STATIC FATIGUE OF A SILICA FIBRE IN A PHOTONIC PACKAGE: SOLUTION KEY

PROBLEM

A silica optical fibre is held under constant tensile stress in a photonic package. Batches from the same fibre population are loaded at five constant stresses s, in the environment of the package, and the median time to failure t of each batch is recorded. The values are made for the exercise and rounded as data are.

s / MPa    t / h
600        87.2
650        22.4
700        4.74
750        0.976
800        0.345

The errors of ln t are independent and normal, with standard uncertainty u = 0.15, rounding included. The stresses s are taken as free of error. The median inert strength, measured without slow crack growth, is S = 2000 MPa. The error of ln S has standard uncertainty w = 0.02 and is independent of the others.

Model. A surface crack of depth a grows at the velocity v = da/dt = A Kⁿ, with n > 2 and K = Y s √a. The fibre breaks when K reaches K_c. The constants A, n, Y and K_c are the same for all fibres, while the initial depth a_i varies. The assumed values K_c = 0.8 MPa √m and Y = 1.2 are treated as free of error.

(a) Derive the time to failure and express it through S.
(b) Find n and its uncertainty.
(c) Find A and the velocity v_c = A K_cⁿ.
(d) Derive the uncertainty of ln v at a given K, and find the K at which it is smallest.
(e) Predict the median lifetime at the package stress s_p = 400 MPa. Does it exceed the required 100000 h by at least two standard uncertainties of its logarithm?

SOLUTION

(a) Time to failure

At constant s, a = K²/(Y² s²), so da = [2/(Y² s²)] K dK. Let K_i = Y s √a_i be the initial stress intensity. Then

t_f = ∫ da/(A Kⁿ) = [2/(A Y² s²)] ∫ K^(1−n) dK, with K running from K_i to K_c,

and for n > 2

t_f = 2 [K_i^(2−n) − K_c^(2−n)] / [(n−2) A Y² s²].   (1)

In the inert test the crack keeps its initial depth until fracture, so K_c = Y S √a_i. Hence

a_i = [K_c/(Y S)]²,   K_i = K_c s/S.   (2)

Inserting (2) and A = v_c/K_cⁿ into (1) gives

t_f = {2 a_i/[(n−2) v_c]} (S/s)ⁿ [1 − (s/S)^(n−2)].   (3)

Written with K_c in place of a_i, the same lifetime is

t_f = {2/[(n−2) v_c]} [K_c/(Y s)]² [(S/s)^(n−2) − 1].

At fixed s this rises with S. The fibre of median lifetime is therefore the fibre of median inert strength, and the two kinds of median may be combined in (3).

(b) The exponent n

First drop the last bracket of (3); its size is checked below. Then ln t is linear in ln s with slope −n. Choose as reference the geometric mean of the five stresses,

s₀ = 696.4 MPa,

and define x = ln(s/s₀) and y = ln(t/1 h). The model becomes

y = C − n x,   C = ln(t₀/1 h),

where t₀ is the lifetime at s₀. By the choice of s₀, Σx = 0.

All y have the same uncertainty, so the best fit minimises Q = Σ(y − C + n x)². Setting the derivatives with respect to C and n to zero, and using Σx = 0, gives

C = Σy/N,   n = −Σxy/Σx²,   N = 5.   (4)

s / MPa    x          y          y − C + n x
600        -0.1490    4.468    -0.084
650        -0.0690    3.109    0.138
700        0.0051    1.556    0.049
750        0.0741    -0.024    -0.169
800        0.1387    -1.064    0.066

Here Σx² = 0.05171 and Σxy = −1.022.

Both estimates are linear in the y, so their uncertainties follow directly:

u_C = u/√N,   u_n = u/√(Σx²).   (5)

Their covariance is −u² Σx/(N Σx²) = 0. The errors of C and n are thus independent, which keeps the later steps free of cross terms.

Result:
n = 19.75 ± 0.66
C = 1.609 ± 0.067
t₀ = 5.00 h

Check of the fit. Q/u² = 2.73. For normal errors this quantity follows the χ² distribution with N − 2 = 3 degrees of freedom, which has mean 3 and variance 6. The value lies within one standard deviation, √6, of the mean, so the residuals agree with the stated u.

Check of the dropped bracket. With the n just found, (s/S)^(n−2) is 8.6 × 10⁻⁸ at the highest test stress, and smaller at the others. The resulting change of ln t is less than a thousandth of u, so dropping the bracket is consistent with the fit.

(c) The growth law

From (2), the median initial crack depth is

a_i = 111 nm.

Solving (3) at s = s₀, without the last bracket, for v_c gives

v_c = {2 a_i/[(n−2) t₀]} (S/s₀)ⁿ.   (6)

The result is v_c = 7.82 × 10⁻⁴ m/s. This is the limit of the power law as K approaches K_c.

The unit of A depends on n. With K expressed in MPa √m and v in m/s, the number A equals the velocity that the power law gives at K° = 1 MPa √m:

A = (v_c in m/s) × (K_c/K°)^(−n) = 0.0642 m s⁻¹ (MPa √m)⁻ⁿ.

Since K° is larger than K_c, the number A is a velocity extrapolated beyond fracture and serves as a coefficient of the law.

The assumed K_c and Y enter as follows. By (2) and (6), v_c is proportional to (K_c/Y)², so A is proportional to K_c^(2−n)/Y². An assumed K_c higher by 1 percent would lower A by 16 percent. The exponent n comes from the slope alone and does not depend on K_c, Y or S.

(d) Errors in the growth law

At any K, v = v_c (K/K_c)ⁿ. With (2) and (6),

ln v = ln{2 [K_c/(Y S)]²/[(n−2) t₀]} + n ln[K S/(K_c s₀)].

The derivatives at fixed K are

∂ln v/∂C = −1,
∂ln v/∂ln S = n − 2,
∂ln v/∂n = ln[K S/(K_c s₀)] − 1/(n−2).

The last derivative can be written ln(K/K*), where

K* = K_c (s₀/S) exp[1/(n−2)].   (7)

The errors of C, n and ln S are independent. To first order in them,

u²(ln v) = u_C² + (n−2)² w² + [ln(K/K*)]² u_n²,   (8)

with K* held at its central value. The first two terms do not depend on K and the third vanishes at K = K*. The velocity is therefore best determined at

K* = 0.295 MPa √m.

This stress intensity has a direct meaning. By the integral in (a), without the K_c term, the time left to a crack that has reached K is proportional to K^(2−n). Since K* = K_i exp[1/(n−2)] for the median fibre at s₀, the fraction of life left at K* is exp(−1). The crack has then spent the fraction 1 − 1/e of its life between K_i and K*, and the lifetime data fix the velocity best near that interval.

Equation (8) gives the following standard uncertainties:

at K*: u(ln v) = 0.36
at K_c: u(ln v_c) = 0.75, a factor of 2.1 up or down
at K°: u(ln A) = 0.88, a factor of 2.4 up or down

For v_c the three contributions to the uncertainty are:

from C: 0.067
from S: 0.36
from n: 0.66

The exponent contributes most. The uncertainty w of the inert strength is multiplied by n − 2, and for this reason its contribution exceeds that of C. Values of A and n belong together: the error of n shifts ln A as well, so the two errors must not be treated as independent when v is calculated from A and n.

(e) Lifetime in the package

The package stress is lower than every test stress, so the last bracket of (3) is closer to 1 than in the tests. Taking the ratio of (3) at s_p and at s₀ gives

t_p = t₀ (s₀/s_p)ⁿ.   (9)

The quantities S, K_c, Y and v_c have cancelled. With L = ln(s₀/s_p) = 0.554, (9) reads ln(t_p/1 h) = C + nL, and hence

u_p² = u_C² + L² u_n² = u² [1/N + L²/Σx²].   (10)

The prediction is

t_p = 2.86 × 10⁵ h,   u_p = u(ln t_p) = 0.37.

Two standard uncertainties below the prediction, the lifetime is

t_p [exp(−u_p)]² = 1.36 × 10⁵ h.

This exceeds the required 100000 h, so the answer is yes for the median fibre.

The extrapolation (9) from the test stresses to the package stress is plotted with n = 19.75 and t₀ = 5.00 h, together with the measured lifetimes and the curve two standard uncertainties of ln t below the prediction. The package stress lies well below the tested range, and there the lower curve passes just above the required lifetime.

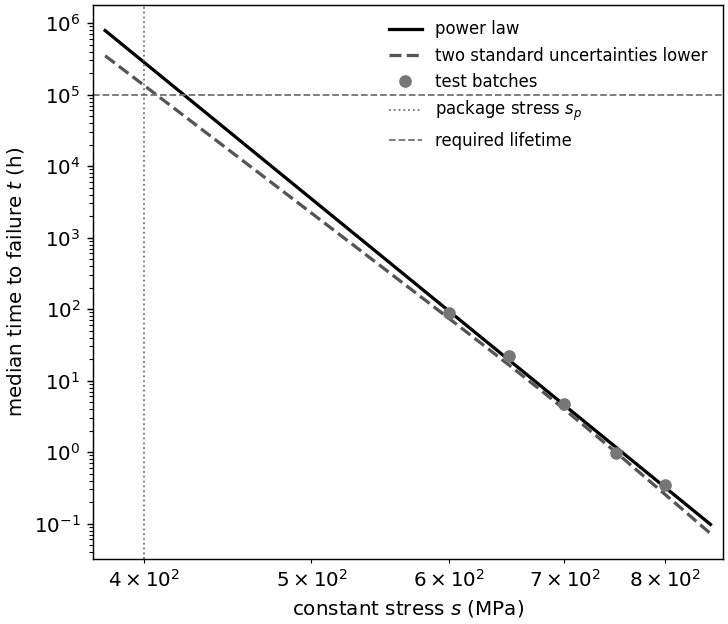

The answer rests on one premise that the tests do not cover. By (2), the crack in the median fibre starts at K_i/K_c = s_p/S = 0.20 in the package, while the lowest starting value for the median fibre in the tests is 0.30. The prediction requires the same A and n between these two values.

Equation (10) also shows how to sharpen the prediction. The contribution L u_n = 0.37 is larger than u_C = 0.067, so u_n is the term to reduce. By (5), doubling all x about the same s₀ halves u_n. Keeping the stresses, with equally many batches of the same u at each, would take four times as many batches to halve u_n.

SUMMARY OF RESULTS

n = 19.75 ± 0.66
v_c = 7.8 × 10⁻⁴ m/s, with u(ln v_c) = 0.75
A = 0.064 m s⁻¹ (MPa √m)⁻ⁿ, with u(ln A) = 0.88
t_p = 2.9 × 10⁵ h, with u(ln t_p) = 0.37

The values of v_c and A are those of the model with the assumed K_c and Y. The values of n and t_p are independent of that assumption.